# Fluid free-fall solution for a plasma slab

A plasma between two absorbing walls gains ions by ionization in its volume and loses them by acceleration in its own electric field. We derive the profiles of density, ion velocity and potential, the density at the sheath edge, and the ionization frequency that a steady state requires.

## 1. Conventions and premises

Units are SI. The elementary charge is $e>0$, the potential is $\phi$, and the field is $E=-d\phi/dx$. The subscript $0$ marks the midplane $x=0$, where $\phi=0$; the subscript $s$ marks the sheath edge. For ion mass $m_i$ and electron temperature $T_e$, the Bohm speed and the Debye length at density $n$ are

$$u_B=\sqrt{\frac{k_BT_e}{m_i}},\qquad \lambda_D=\sqrt{\frac{\varepsilon_0k_BT_e}{e^2n}} .$$

- **P1. Geometry.** The plasma is steady, unmagnetized, one-dimensional and symmetric about $x=0$. The sheath edges lie at $x=\pm l/2$. The walls absorb the ions that reach them.
- **P2. Source.** Singly charged positive ions are created at rest at the rate $\nu_{iz}n_e$ per unit volume. The ionization frequency $\nu_{iz}=n_gK_{iz}(T_e)$ is uniform, with $n_g$ the gas density and $K_{iz}$ the rate coefficient. There is no volume recombination.
- **P3. Free fall.** After its creation an ion makes no collisions.
- **P4. Cold fluid.** The ions are described by one mean velocity $u(x)$, and their pressure is set to zero.
- **P5. Electrons.** They are isothermal and obey the Boltzmann relation $n_e=n_0\exp(e\phi/k_BT_e)$.
- **P6. Quasineutrality.** For $|x|<l/2$ we put $n_i=n_e=n$ in place of Poisson's equation.
- **P7. Thin sheaths.** The Debye length and the sheath thickness are small compared with $l$. Hence $l$ is also taken as the wall spacing, and ionization inside a sheath is dropped. The sheath potential falls monotonically towards the wall. On its plasma side the sheath solution tends to a neutral state whose field is zero on the sheath scale $k_BT_e/(e\lambda_{Ds})$.

By symmetry $u(0)=0$, and it suffices to treat $x\ge0$.

## 2. Ion fluid equations

Let $f(x,v)$ be the ion distribution in the $x$-component of velocity. By P1–P3 it obeys the steady collisionless kinetic equation with a source at $v=0$:

$$v\frac{\partial f}{\partial x}+\frac{eE}{m_i}\frac{\partial f}{\partial v}=\nu_{iz}n_e\,\delta(v). \tag{1}$$

Define the density, mean velocity and pressure by

$$n_i=\int f\,dv,\qquad n_iu=\int vf\,dv,\qquad p_i=m_i\int(v-u)^2f\,dv .$$

**Continuity.** Integrate (1) over $v$. The field term gives zero, because $f$ vanishes as $|v|\to\infty$. With P6,

$$\frac{d(nu)}{dx}=\nu_{iz}n. \tag{2}$$

**Momentum.** Multiply (1) by $m_iv$ and integrate. The first term gives the derivative of $m_i\int v^2f\,dv=m_in_iu^2+p_i$. Integration by parts turns the field term into $-en_iE$. The source gives zero, since $\int v\,\delta(v)\,dv=0$: ions created at rest bring no momentum. With $p_i=0$ (P4) and P6,

$$\frac{d}{dx}\left(m_inu^2\right)=enE. \tag{3}$$

Expand the left side as $m_iu\,d(nu)/dx+m_inu\,du/dx$, insert (2) and divide by $n$:

$$m_iu\frac{du}{dx}=eE-m_i\nu_{iz}u. \tag{4}$$

The last term acts as a drag although there are no collisions. Each new ion adds mass to the flow but no momentum, and so lowers the mean velocity.

**Field.** Take the logarithm of the Boltzmann relation and differentiate:

$$eE=-\frac{k_BT_e}{n}\frac{dn}{dx}. \tag{5}$$

Equations (2), (3) and (5) form a closed set for $n$, $u$ and $E$, with $n(0)=n_0$ and $u(0)=0$.

## 3. Density as a function of velocity

Insert (5) into (3). Since $T_e$ is uniform, the force density is the derivative of the electron pressure with reversed sign, and

$$\frac{d}{dx}\left(m_inu^2+nk_BT_e\right)=0 .$$

The sum of ion momentum flux and electron pressure is therefore constant. Its value at the midplane is $n_0k_BT_e$.

Introduce the Mach number, the scaled position and the scaled potential drop:

$$M=\frac{u}{u_B},\qquad \xi=\frac{\nu_{iz}x}{u_B},\qquad \eta=-\frac{e\phi}{k_BT_e}.$$

With $m_iu^2=k_BT_eM^2$ the conserved quantity reads $n(1+M^2)=n_0$, so

$$\frac{n}{n_0}=\frac{1}{1+M^2}. \tag{6}$$

The Boltzmann relation, $n/n_0=\exp(-\eta)$, then gives the potential:

$$\eta=\ln\left(1+M^2\right). \tag{7}$$

The ion flux $\Gamma=nu$ is

$$\Gamma=n_0u_B\frac{M}{1+M^2}. \tag{8}$$

The value of $\nu_{iz}$ does not enter (6)–(8). It fixes the length scale through the continuity equation.

## 4. Position as a function of velocity

Insert (6) and (8) into (2) and divide by $\nu_{iz}n_0$:

$$\frac{d}{d\xi}\left(\frac{M}{1+M^2}\right)=\frac{1}{1+M^2}.$$

The derivative of $M/(1+M^2)$ with respect to $M$ is $(1-M^2)/(1+M^2)^2$. Hence

$$\frac{dM}{d\xi}=\frac{1+M^2}{1-M^2}. \tag{9}$$

Separate the variables and split the fraction:

$$d\xi=\frac{1-M^2}{1+M^2}\,dM=\left(\frac{2}{1+M^2}-1\right)dM .$$

Integrate from the midplane, where $\xi=0$ and $M=0$:

$$\xi=2\arctan M-M. \tag{10}$$

Equations (6), (7) and (10) give the profiles with $M$ as parameter. The right side of (10) is odd in $M$, so $u$ is odd in $x$ while $n$ and $\phi$ are even, as P1 requires.

The field follows from (7) and (9) by the chain rule:

$$\frac{d\eta}{d\xi}=\frac{2M}{1+M^2}\,\frac{1+M^2}{1-M^2}=\frac{2M}{1-M^2},\qquad E=\frac{k_BT_e}{e}\,\frac{\nu_{iz}}{u_B}\,\frac{2M}{1-M^2}. \tag{11}$$

For $0<M<1$ it points towards the wall, accelerating ions and confining electrons.

## 5. The Mach number at the sheath edge

One boundary value remains to be found, $M_s=M(l/2)$. The plasma bounds it from above and the sheath bounds it from below.

### Bound from the plasma

By (9), $d\xi/dM$ is positive for $0\le M<1$, zero at $M=1$ and negative for $M>1$. Thus $\xi(M)$ rises to a maximum,

$$\xi_{\max}=2\arctan1-1=\frac{\pi}{2}-1,$$

and then falls. On $0\le\xi\le\xi_{\max}$, equation (10) defines one increasing function $M(\xi)$ that starts from $M=0$. The branch $M>1$ runs back towards smaller $x$ and does not continue this flow.

The flux shows the same limit. Equation (2) requires $\Gamma$ to grow with $x$, while (8) has its maximum $n_0u_B/2$ at $M=1$. The quasineutral solution therefore ends at or before the sonic point:

$$M_s\le1 .$$

### Bound from the sheath

In the sheath let $\chi=e(\phi_s-\phi)/k_BT_e\ge0$. With the source dropped (P7), the ion equations state that $n_iu$ and $\tfrac12m_iu^2+e\phi$ are constant. The second gives $u^2=u_B^2(M_s^2+2\chi)$. The first, together with P5, gives

$$n_i=n_s\left(1+\frac{2\chi}{M_s^2}\right)^{-1/2},\qquad n_e=n_s\exp(-\chi).$$

Poisson's equation, $d^2\phi/dx^2=-e(n_i-n_e)/\varepsilon_0$, becomes

$$\lambda_{Ds}^2\frac{d^2\chi}{dx^2}=\left(1+\frac{2\chi}{M_s^2}\right)^{-1/2}-\exp(-\chi). \tag{12}$$

Multiply by $d\chi/dx$ and integrate from the plasma side, where $\chi$ and $d\chi/dx$ tend to zero (P7):

$$\frac{\lambda_{Ds}^2}{2}\left(\frac{d\chi}{dx}\right)^2=M_s^2\left[\left(1+\frac{2\chi}{M_s^2}\right)^{1/2}-1\right]+\exp(-\chi)-1 .$$

For small $\chi$ the first term on the right is $\chi-\chi^2/(2M_s^2)+\dots$, and the rest is $-\chi+\chi^2/2+\dots$. The linear terms cancel:

$$\frac{\lambda_{Ds}^2}{2}\left(\frac{d\chi}{dx}\right)^2=\frac12\left(1-\frac{1}{M_s^2}\right)\chi^2+O(\chi^3).$$

The left side cannot be negative. This gives the Bohm criterion,

$$M_s\ge1 .$$

The marginal value is allowed. For $M_s=1$ the right side of (12) is positive at every $\chi>0$, because $1+2\chi<\exp(2\chi)$, and so its integral is positive too.

The two bounds together give $M_s=1$: the ion fluid enters the sheath at the Bohm speed.

## 6. Result

Under P1–P7 the profiles for $0\le x\le l/2$ are

$$\boxed{\;\frac{n}{n_0}=\frac{1}{1+M^2},\qquad \frac{\nu_{iz}x}{u_B}=2\arctan M-M,\qquad 0\le M\le1\;}$$

Putting $M=1$ at $x=l/2$ gives

$$\boxed{\;\frac{n_s}{n_0}=\frac12,\qquad \frac{\nu_{iz}l}{2u_B}=\frac{\pi}{2}-1\;} \tag{13}$$

The second number, written $\xi_s$ below, equals 0.571. From (7) and (8), the edge potential and the ion flux to each wall are

$$\phi_s=-\frac{k_BT_e}{e}\ln2,\qquad \Gamma_s=\frac12n_0u_B. \tag{14}$$

## 7. Consequences

**Electron temperature.** Equations (2), (3) and (5) are unchanged when $n$ is multiplied by a constant. The central density $n_0$ is thus a free amplitude, and the second relation in (13) is an eigenvalue condition on $\nu_{iz}$. With $\nu_{iz}=n_gK_{iz}$ it reads

$$\frac{K_{iz}(T_e)}{u_B(T_e)}=\frac{\pi-2}{n_gl}. \tag{15}$$

For a given gas this is an equation for $T_e$ in terms of the product $n_gl$. It does not contain $n_0$.

**Shape.** Dividing (10) by $\xi_s$ gives

$$\frac{2x}{l}=\frac{2\arctan M-M}{\pi/2-1}.$$

So $n/n_0$ as a function of $x/l$ is independent of ion mass, gas density and electron temperature.

Near the midplane $\xi=M+O(M^3)$, and the density is parabolic: $n/n_0=1-\xi^2+O(\xi^4)$.

At the edge $d\xi/dM=0$ and $d^2\xi/dM^2=-4M/(1+M^2)^2=-1$. To leading order, therefore, $\xi_s-\xi=\tfrac12(1-M)^2$. Equation (6) gives $n/n_0=\tfrac12+\tfrac12(1-M)$ to first order. Eliminating $1-M$,

$$\frac{n}{n_0}\simeq\frac12+\sqrt{\frac{\xi_s-\xi}{2}} .$$

The density and potential stay finite at the edge, while their slopes diverge.

The density $n/n_0$, the Mach number $M$ and the potential drop $\eta$ from (6), (10) and (7) are plotted against $2x/l$, from the midplane to the sheath edge; in these variables the curves contain no parameter. Near the midplane $M$ rises linearly while $n$ and $\eta$ are flat. All three steepen towards the edge, where they reach $n/n_0=1/2$, $M=1$ and $\eta=\ln2$ with vertical tangents.

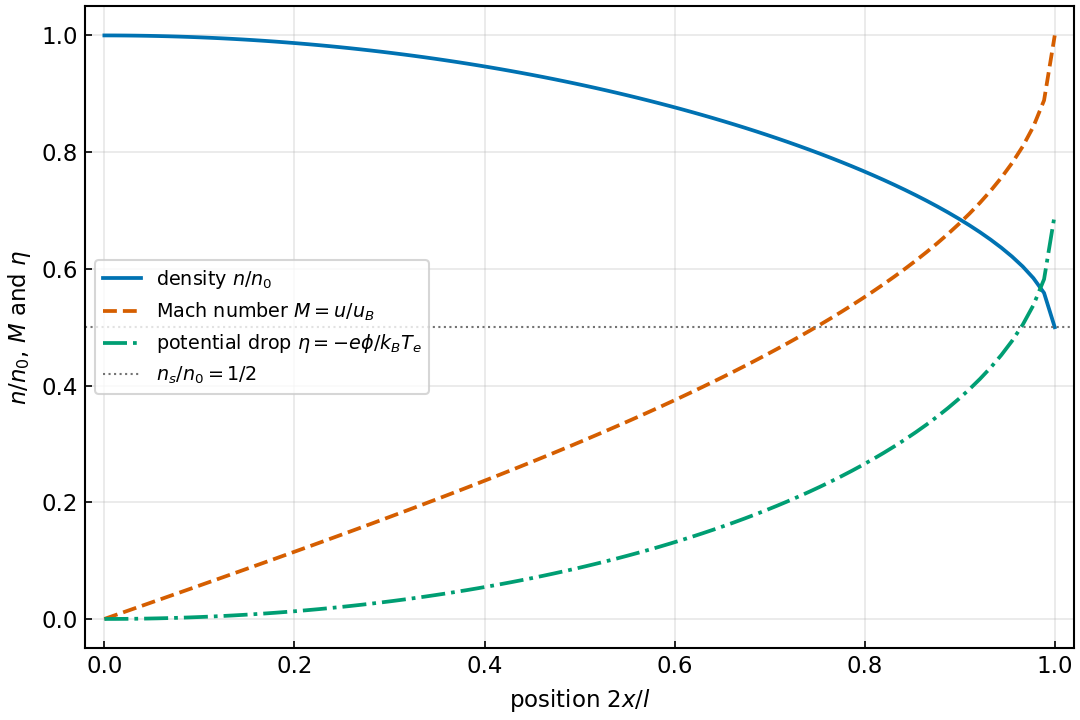

**Mean density.** Change the variable to $M$ with (9):

$$\bar n=\frac{2}{l}\int_0^{l/2}n\,dx=\frac{n_0}{\xi_s}\int_0^1\frac{1-M^2}{(1+M^2)^2}\,dM=\frac{n_0}{\xi_s}\left[\frac{M}{1+M^2}\right]_0^1=\frac{n_0}{\pi-2}. \tag{16}$$

The ratio $\bar n/n_0$ is 0.876.

**Particle balance.** By (13) and (16), the number of ions created per unit wall area and unit time is $\nu_{iz}\bar nl=n_0u_B$. By (14) this equals $2\Gamma_s$, the loss to the two walls. The mean residence time of an ion, the content $\bar nl$ divided by this loss rate, is $1/\nu_{iz}$.

## 8. Size of the terms dropped in P4 and P6

### Energy discarded by the cold-fluid closure

Multiply (4) by $nu$ and use (2). The kinetic energy flux of the fluid obeys

$$\frac{d}{dx}\left(\tfrac12m_inu^3\right)=eE\,\Gamma-\tfrac12m_iu^2\,\nu_{iz}n. \tag{17}$$

The last term is a sink. An ion created at rest has the energy $\tfrac12m_iu^2$ in the frame of the flow, and P4 does not keep this energy of relative motion.

Integrate (17) from the midplane to the edge and divide by $\Gamma_s$. Since $eE\,dx=k_BT_e\,d\eta$, equations (7) and (8) give the work done by the field per outgoing ion:

$$W=\frac{k_BT_e}{\Gamma_s}\int_0^{\ln2}\Gamma\,d\eta=4k_BT_e\int_0^1\frac{M^2\,dM}{(1+M^2)^2}.$$

The antiderivative of the integrand is $\tfrac12[\arctan M-M/(1+M^2)]$, so

$$W=\left(\frac{\pi}{2}-1\right)k_BT_e .$$

The fluid carries $\tfrac12m_iu_B^2=\tfrac12k_BT_e$ per ion across the edge. The sink takes the difference, $\tfrac12(\pi-3)k_BT_e$. The closure thus discards the fraction $(\pi-3)/(\pi-2)$ of the work, or 12.4 percent.

### Space charge implied by the quasineutral potential

Insert the potential (7) into Poisson's equation to find the relative charge imbalance it needs:

$$\Delta=\frac{n_i-n_e}{n}=-\frac{\varepsilon_0}{en}\frac{d^2\phi}{dx^2}=\kappa^2\,\frac{n_0}{n}\,\frac{d^2\eta}{d\xi^2},\qquad \kappa=\frac{\lambda_{D0}\nu_{iz}}{u_B}=(\pi-2)\frac{\lambda_{D0}}{l}.$$

Differentiate (11) with respect to $M$ and multiply by (9):

$$\frac{d^2\eta}{d\xi^2}=\frac{2(1+M^2)}{(1-M^2)^2}\,\frac{1+M^2}{1-M^2}.$$

With (6),

$$\Delta=2\kappa^2\left(\frac{1+M^2}{1-M^2}\right)^3. \tag{18}$$

The implied charge is positive, and $\Delta\ll1$ is a necessary condition for P6. At fixed $M<1$ the imbalance vanishes as $(\lambda_{D0}/l)^2$ when $\lambda_{D0}/l\to0$. At fixed $\lambda_{D0}/l$ it diverges as $M\to1$. The edge values (13) are therefore those of the limit $\lambda_{D0}/l\to0$, in which plasma and sheath are treated separately.

## 9. Numerical illustration

Take krypton as the process gas at $p=$ 0.5 mTorr and $T_g=$ 300 K, in a chamber modelled as a slab with $l=$ 10 cm. The ion mass is given as 83.8 amu. For ionization assume the model law

$$K_{iz}=K_0\exp\left(-\frac{E_a}{k_BT_e}\right),\qquad k_BT_e<2E_a,$$

with the assumed parameters $K_0=$ 5 × 10⁻¹⁴ m$^3$/s and $E_a=$ 15 eV. Assume also a central density $n_0=$ 10¹⁷ m$^{-3}$. The results that rest on these parameters belong to the model and are not data for krypton.

**Gas density.** The ideal gas law gives $n_g=p/(k_BT_g)=$ 1.61 × 10¹⁹ m$^{-3}$. The model imposes P3. A mean free path $1/(n_g\sigma)$ longer than the half-width would require an ion–atom cross section $\sigma$ below $2/(n_gl)=$ 1.24 × 10⁻¹⁸ m$^2$.

**Temperature.** Put $y=E_a/k_BT_e$, so that $u_B=\sqrt{E_a/(m_iy)}$. Equation (15) becomes

$$\sqrt y\,\exp(-y)=b,\qquad b=\frac{\pi-2}{n_gK_0l}\sqrt{\frac{E_a}{m_i}} .$$

The range of the model law is $y>1/2$. There the left side decreases monotonically from 0.429 to zero. The inputs give $b=$ 0.0590, which lies in this interval, so there is one root: $y=$ 3.45. Hence

- $k_BT_e=$ 4.35 eV and $u_B=$ 2.24 km/s;
- $\nu_{iz}=$ 2.55 × 10⁴ s$^{-1}$, a mean ion residence time of 3.92 × 10⁻⁵ s;
- $\lambda_{D0}=$ 0.0490 mm and $\kappa=$ 5.60 × 10⁻⁴.

**Profiles.** Equations (10), (6), (7) and (18) give:

| $M$ | $x$ (cm) | $u$ (km/s) | $n/n_0$ | $\phi$ (V) | $\Delta$ |
|---|---|---|---|---|---|
| 0 | 0 | 0 | 1 | 0 | 6.26 × 10⁻⁷ |
| 1/4 | 2.10 | 0.559 | 0.941 | −0.264 | 9.12 × 10⁻⁷ |
| 1/2 | 3.74 | 1.12 | 0.800 | −0.970 | 2.90 × 10⁻⁶ |
| 3/4 | 4.70 | 1.68 | 0.640 | −1.94 | 2.85 × 10⁻⁵ |
| 1 | 5 | 2.24 | 1/2 | −3.01 | diverges |

The necessary condition $\Delta\ll1$ is met in the four rows with $M<1$. The fluid gains the second half of its edge speed in the last 1.26 cm before the sheath.

**Wall flux.** The mean density is $\bar n=$ 8.76 × 10¹⁶ m$^{-3}$ and the edge density is $n_s=$ 5.00 × 10¹⁶ m$^{-3}$. Each wall receives the ion flux $\Gamma_s=$ 1.12 × 10²⁰ m$^{-2}$ s$^{-1}$, which is an ion current density $e\Gamma_s=$ 17.9 A/m$^2$.